# Ozone delivery through a decomposing water film: limits and scaling

## Problem

A water film of uniform thickness $\delta$ covers a flat wafer. The coordinate $y$ runs from the wafer ($y=0$) to the outer face of the film ($y=\delta$). The ozone concentration $c$ is a number density, and fluxes count as positive toward the wafer. The premises are:

1. The film is stagnant, and dilute ozone diffuses along $y$ by Fick's law with a constant coefficient $D$.
2. Ozone decays in the water at the rate $kc$ per volume, with constant $k$.
3. The outer face is held at $c(\delta)=c_0$.
4. The wafer is a perfect absorber, $c(0)=0$.
5. The state is steady.

Find (a) the dimensionless groups, (b) the flux $J$ into the wafer, (c) its limits with their leading corrections, (d) its scaling with each parameter and (e) the crossovers. Then relax (f) premise 4 and (g) premise 5, and (h) evaluate the results for a model of germanium in ozonated water.

## (a) Dimensional analysis

The five quantities $J$, $c_0$, $D$, $k$ and $\delta$ contain three dimensions: amount, length and time. By the Buckingham theorem they form two independent groups. Define the decay length $L=\sqrt{D/k}$, the diffusion time $t_D=\delta^2/D$ and the reference flux $J_0=Dc_0/\delta$. The groups can be taken as $J/J_0$ and

$$\phi=\frac{\delta}{L}=\delta\sqrt{\frac{k}{D}}=\sqrt{k\,t_D},$$

so that

$$J=J_0\,f(\phi).$$

Of the four parameters, $c_0$ alone contains the amount, so it cannot enter $\phi$. The flux is therefore proportional to $c_0$, and the concentration has no crossover. Slow decay, a thin film and fast diffusion are one and the same limit, $\phi\to0$.

## (b) Steady flux and ozone balance

The balance of diffusion and decay is

$$D\,c''=k\,c .$$

Its solutions are combinations of $\sinh(y/L)$ and $\cosh(y/L)$. Premise 4 removes the second, and premise 3 fixes the amplitude of the first:

$$c(y)=c_0\,\frac{\sinh(y/L)}{\sinh\phi}.$$

The flux toward the wafer is $Dc'(y)$. With $D/L=\sqrt{kD}$, its value at $y=0$ is

$$\boxed{J=\frac{c_0\sqrt{kD}}{\sinh\!\big(\delta\sqrt{k/D}\big)}},\qquad f(\phi)=\frac{\phi}{\sinh\phi}.\tag{1}$$

At $y=\delta$ the flux entering the film is

$$J_{\rm in}=c_0\sqrt{kD}\,\coth\phi .\tag{2}$$

The difference equals the decay within the film:

$$J_{\rm in}-J=k\int_0^\delta c\,dy=c_0\sqrt{kD}\,\tanh\frac{\phi}{2}.$$

The yield, which is the fraction of the entering ozone that reaches the wafer, is

$$\eta=\frac{J}{J_{\rm in}}=\frac{1}{\cosh\phi}.\tag{3}$$

## (c) The two limits

**Small $\phi$.** Start from $\sinh\phi/\phi=1+\phi^2/6+\phi^4/120+\dots$ and take the reciprocal. The coefficient of $\phi^4$ is $1/36-1/120=7/360$, so

$$f=1-\frac{\phi^2}{6}+\frac{7\phi^4}{360}+O(\phi^6).$$

This series converges for $\phi<\pi$, because the nearest poles of $f$ lie at $\pm i\pi$. In the original variables,

$$J=\frac{Dc_0}{\delta}-\frac{kc_0\delta}{6}+\frac{7k^2c_0\delta^3}{360D}-\dots\tag{4}$$

The flux thus reduces to $Dc_0/\delta$ for slow decay. Equations (2) and (3) expand as

$$J_{\rm in}=\frac{Dc_0}{\delta}+\frac{kc_0\delta}{3}+\dots,\qquad \eta=1-\frac{\phi^2}{2}+\dots$$

To first order in $k$ the film destroys $kc_0\delta/2$ molecules per area and time. Additional inflow supplies two thirds of this loss, and one third is taken from the flux into the wafer.

**Large $\phi$.** Write $\sinh\phi=\tfrac12e^{\phi}(1-e^{-2\phi})$ and expand the reciprocal as a geometric series, which converges for every $\phi>0$:

$$J=J_\infty\left(1+e^{-2\phi}+e^{-4\phi}+\dots\right),\qquad J_\infty=2c_0\sqrt{kD}\,e^{-\phi}.\tag{5}$$

In the same way,

$$J_{\rm in}=c_0\sqrt{kD}\left(1+2e^{-2\phi}+\dots\right),\qquad \eta=2e^{-\phi}\left(1-e^{-2\phi}+\dots\right).$$

The inflow becomes independent of the film thickness, while the delivered flux falls exponentially with it.

## (d) Scaling with each parameter

For a parameter $X$ define the local exponent $a_X=\partial\ln J/\partial\ln X$, with the other parameters fixed. Introduce

$$g(\phi)=-\frac{d\ln f}{d\ln\phi}=\phi\coth\phi-1 .$$

Since $J_0\propto D/\delta$ and $\phi\propto\delta\,k^{1/2}D^{-1/2}$, the chain rule gives

$$a_k=-\frac g2,\qquad a_\delta=-1-g,\qquad a_D=1+\frac g2 .\tag{6}$$

These satisfy $a_D+a_k=1$ and $2a_D+a_\delta=1$, as the dimensions of the velocity $J/c_0$ require.

The function $g$ starts at zero and increases, because $g'=(\sinh\phi\cosh\phi-\phi)/\sinh^2\phi>0$. Hence $J$ falls monotonically with $k$ and $\delta$ and rises with $D$. The limiting forms are

$$g=\frac{\phi^2}{3}-\frac{\phi^4}{45}+\dots\quad(\phi\ll1),\qquad g=\phi-1+2\phi e^{-2\phi}+\dots\quad(\phi\gg1).$$

| Parameter | $\phi=1$ at | Exponent for small values of the parameter | Exponent for large values of the parameter |
|---|---|---|---|
| $k$ | $D/\delta^2$ | $-\phi^2/6$ | $-(\phi-1)/2$ |
| $\delta$ | $\sqrt{D/k}$ | $-1-\phi^2/3$ | $-\phi$ |
| $D$ | $k\delta^2$ | $(\phi+1)/2$ | $1+\phi^2/6$ |

**Decay constant.** For small $k$ the flux falls linearly from $J_0$, by (4). For large $k$ it follows $\sqrt{k}\,e^{-\sqrt{kt_D}}$, by (5).

**Thickness.** A thin film gives $J\propto1/\delta$, and a thick film gives $J\propto e^{-\delta/L}$. The identity $\sinh2\phi=2\sinh\phi\cosh\phi$ connects the two regimes:

$$\frac{J(2\delta)}{J(\delta)}=\frac{1}{2\cosh\phi}.\tag{7}$$

**Diffusion coefficient.** As $D\to0$ the flux vanishes faster than any power of $D$. As $D\to\infty$ it grows linearly, and by (4) the deficit $J_0-J$ tends to the constant $kc_0\delta/6$.

## (e) Crossovers

The ratio $J_\infty/J_0=2\phi e^{-\phi}$ has its maximum, $2/e<1$, at $\phi=1$. The two asymptotes therefore do not intersect, and a crossover needs another criterion.

They bracket the flux, $J_\infty<J<J_0$, with the relative errors

$$\epsilon_0=\frac{J_0}{J}-1=\frac{\sinh\phi}{\phi}-1,\qquad \epsilon_\infty=1-\frac{J_\infty}{J}=e^{-2\phi}.$$

The first error rises from zero and the second falls from one, so they are equal at a single point. This point is $\phi$ = 0.938, where both are 15.3 %. The better of the two asymptotes is consequently within 15.3 % of (1) at every $\phi$.

The bracketing $J_\infty<J<J_0$ is seen when the flux (1) and its two asymptotes are plotted against $\phi$ in units of $J_0$, a form that holds for any $c_0$, $D$, $k$ and $\delta$. The flux leaves $J_0$ quadratically and joins $J_\infty$ from above, while $J_\infty$ peaks at only 0.736 $J_0$ and never meets the other asymptote. The vertical line marks $\phi$ = 0.938, where the two relative errors are equal; $J_0$ is the better approximation to its left and $J_\infty$ to its right.

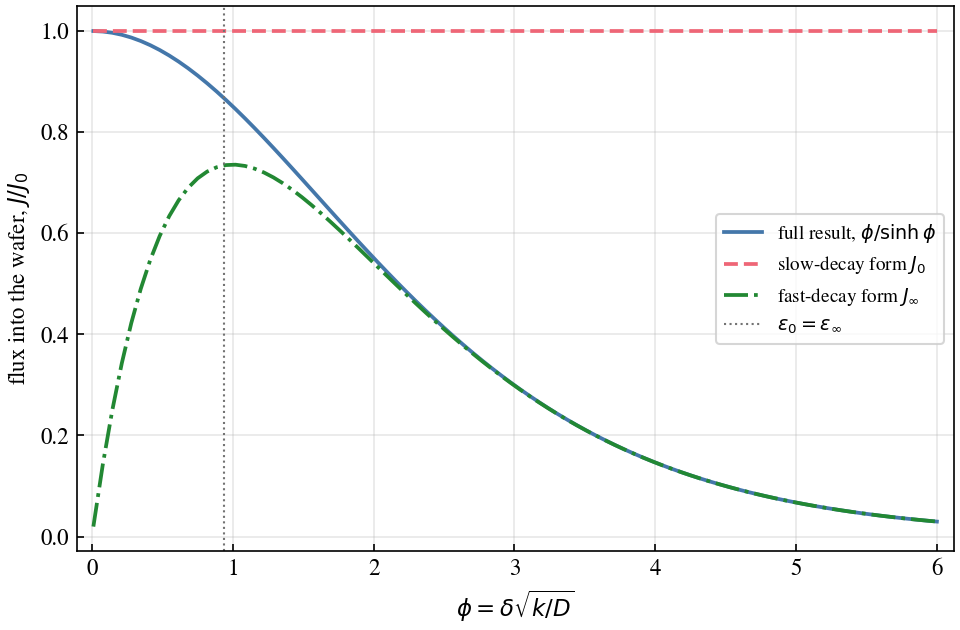

Four further criteria each have a single root, by monotonicity:

- The slow-decay form $J_0$ is within 1 % for $\phi$ up to 0.245.
- Half of the entering ozone is lost at $\cosh\phi=2$, that is, at $\phi$ = 1.32.
- The delivered flux is $J_0/2$ at $\sinh\phi=2\phi$, that is, at $\phi$ = 2.18.
- The fast-decay form $J_\infty$ is within 1 % for $\phi$ above $\ln10$ = 2.30.

The yield halves before the flux does, because decay also raises the inflow: $f/\eta=J_{\rm in}/J_0=1+g>1$. A crossover value $\phi_*$ corresponds to $k_*=\phi_*^2D/\delta^2$, $\delta_*=\phi_*L$ or $D_*=k\delta^2/\phi_*^2$.

## (f) A surface of finite reactivity

Replace premise 4 by first-order uptake with a constant velocity $v$, so that the flux is $J_v=Dc'(0)=v\,c(0)$. This adds one group, $v\delta/D$. The solution with this value and slope at the wafer is

$$c(y)=J_v\left[\frac{\cosh(y/L)}{v}+\frac{\sinh(y/L)}{\sqrt{kD}}\right].$$

Setting $c(\delta)=c_0$ and comparing with (1) gives

$$J_v=\frac{J}{1+v_*/v},\qquad v_*=\sqrt{kD}\,\coth\phi .\tag{8}$$

The crossover lies at $v=v_*$, where the flux is half that into a perfect absorber. On either side of it,

$$J_v=J\left(1-\frac{v_*}{v}+\dots\right)\quad(v\gg v_*),$$

$$J_v=\frac{v\,c_0}{\cosh\phi}\left(1-\frac{v}{v_*}+\dots\right)\quad(v\ll v_*).$$

The flux lies within 1 % of the perfect-absorber value when $v\ge99\,v_*$. The crossover velocity is $(D/\delta)(1+\phi^2/3+\dots)$ for small $\phi$ and tends to $\sqrt{kD}$ for large $\phi$.

A finite $v$ removes the divergence of (1) at $\delta\to0$, since $J_v=vc_0(1-v\delta/D+\dots)$ there. If $v>\sqrt{kD}$, the condition $v=v_*$ is met at the thickness

$$\delta_v=L\,\operatorname{artanh}\frac{\sqrt{kD}}{v},$$

which tends to $D/v$ for slow decay. If $v\le\sqrt{kD}$, then $v<v_*$ at every thickness, and $J_v$ stays below $J/2$.

## (g) Approach to the steady state

Restore premise 4. Let the film be free of ozone at first, and apply $c_0$ from $t=0$ onward. The Laplace transform of $\partial_tc=D\,\partial_y^2c-kc$, with variable $s$, is the steady problem with $k$ replaced by $k+s$ and $c_0$ by $c_0/s$.

Write $J(k)$ for the function (1). The dose $Q(t)$, the time integral of the flux into the wafer, then has the transform

$$\tilde Q(s)=\frac{J(k+s)}{s^2}=\frac{J(k)}{s^2}+\frac{J'(k)}{s}+\dots$$

Because $f$ is even in $\phi$, the transform has no branch point. Its remaining poles lie at $s=-k-n^2\pi^2D/\delta^2$ with $n=1,2,\dots$, and they contribute decaying exponentials. The longest of their time constants is

$$t_1=\frac{t_D}{\pi^2+\phi^2},$$

which crosses over from $t_D/\pi^2$ to $1/k$ at $\phi=\pi$.

The double pole at $s=0$ gives the long-time dose $Q\to J\,(t-t_{\rm lag})$. By (6), the lag is

$$t_{\rm lag}=-\frac{J'(k)}{J(k)}=\frac{g}{2k}.\tag{9}$$

The expansions of $g$ give

$$t_{\rm lag}=\frac{\delta^2}{6D}\left(1-\frac{\phi^2}{15}+\dots\right)\quad(\phi\ll1),$$

$$t_{\rm lag}=\frac{\delta}{2\sqrt{kD}}\left(1-\frac1\phi+\dots\right)\quad(\phi\gg1).$$

The lag thus grows quadratically with thickness in a thin film and linearly in a thick one. Once the exponentials have decayed, the true dose falls short of the steady estimate $Jt$ by the fraction $t_{\rm lag}/t$.

## (h) Numbers for a model germanium surface

The water is at 20 °C, and the film thickness is $\delta$ = 0.1 mm. The outer face holds 0.02 kg/m³ of ozone of molecular mass 48 amu, so $c_0$ = 2.51 × 10¹⁷ cm⁻³.

The assumed diffusion coefficient at this temperature is $D$ = 2 × 10⁻⁹ m²/s. Four assumed decay constants define the cases A to D of the table below. The germanium wafer is modelled as a perfect absorber with an assumed $N_s$ = 6 × 10¹⁴ atoms per cm² in each atomic layer. Each atom is assumed to consume $\nu$ = 2 ozone molecules, so the steady supply for one layer takes $t_{\rm layer}=\nu N_s/J$. All results below belong to this model.

The common scales are $t_D$ = 5 s and $J_0$ = 5.02 × 10¹⁴ cm⁻² s⁻¹. Equations (1), (3), (8) and (9) give:

| Quantity | A | B | C | D |
|---|---|---|---|---|
| $k$ (s⁻¹), assumed | 0.001 | 0.1 | 1 | 10 |
| $L$ (mm) | 1.41 | 0.141 | 0.0447 | 0.0141 |
| $\phi$ | 0.0707 | 0.707 | 2.24 | 7.07 |
| $J/J_0$ | 0.9992 | 0.921 | 0.483 | 0.0120 |
| $\eta$ | 0.9975 | 0.793 | 0.211 | 0.00170 |
| $J$ (cm⁻² s⁻¹) | 5.01 × 10¹⁴ | 4.62 × 10¹⁴ | 2.43 × 10¹⁴ | 6.03 × 10¹² |
| $v_*$ (mm/s) | 0.0200 | 0.0232 | 0.0458 | 0.141 |
| $t_{\rm lag}$ (s) | 0.833 | 0.807 | 0.644 | 0.304 |
| $t_{\rm layer}$ (s) | 2.39 | 2.60 | 4.95 | 199 |

The crossovers of part (e) take the following values:

| Criterion | $\phi_*$ | $k_*$ at the given thickness (s⁻¹) | $\delta_*$ at the decay constant of case A (mm) |
|---|---|---|---|
| $\epsilon_0$ = 1 % | 0.245 | 0.0120 | 0.346 |
| $\epsilon_0=\epsilon_\infty$ | 0.938 | 0.176 | 1.33 |
| $\eta=1/2$ | 1.32 | 0.347 | 1.86 |
| $J=J_0/2$ | 2.18 | 0.948 | 3.08 |
| $\epsilon_\infty$ = 1 % | 2.30 | 1.06 | 3.26 |

**Case A** lies in the slow-decay regime. Decay lowers the flux by 0.0833 %, and the leading correction $\phi^2/6$ gives 0.0833 %. By (7), doubling the thickness divides the flux by 2.005.

**Cases B and C** lie between the two 1 % limits. In case B, $J_0$ is too large by 8.54 %, whereas the first two terms of (4) are too small by 0.50 %. In case C, $J_\infty$ is too small by 1.14 %.

**Case D** lies in the fast-decay regime. The exponents are $a_k$ = −3.04, $a_\delta$ = −7.07 and $a_D$ = 4.04. Doubling the thickness divides the flux by 1180.

**Finite reactivity.** With an assumed uptake velocity $v$ = 1 mm/s, equation (8) gives $J_v/J$ = 0.980 in case A and 0.876 in case D. In case A this surface takes up less than half the perfect-absorber flux when the film is thinner than $\delta_v$ = 0.00200 mm.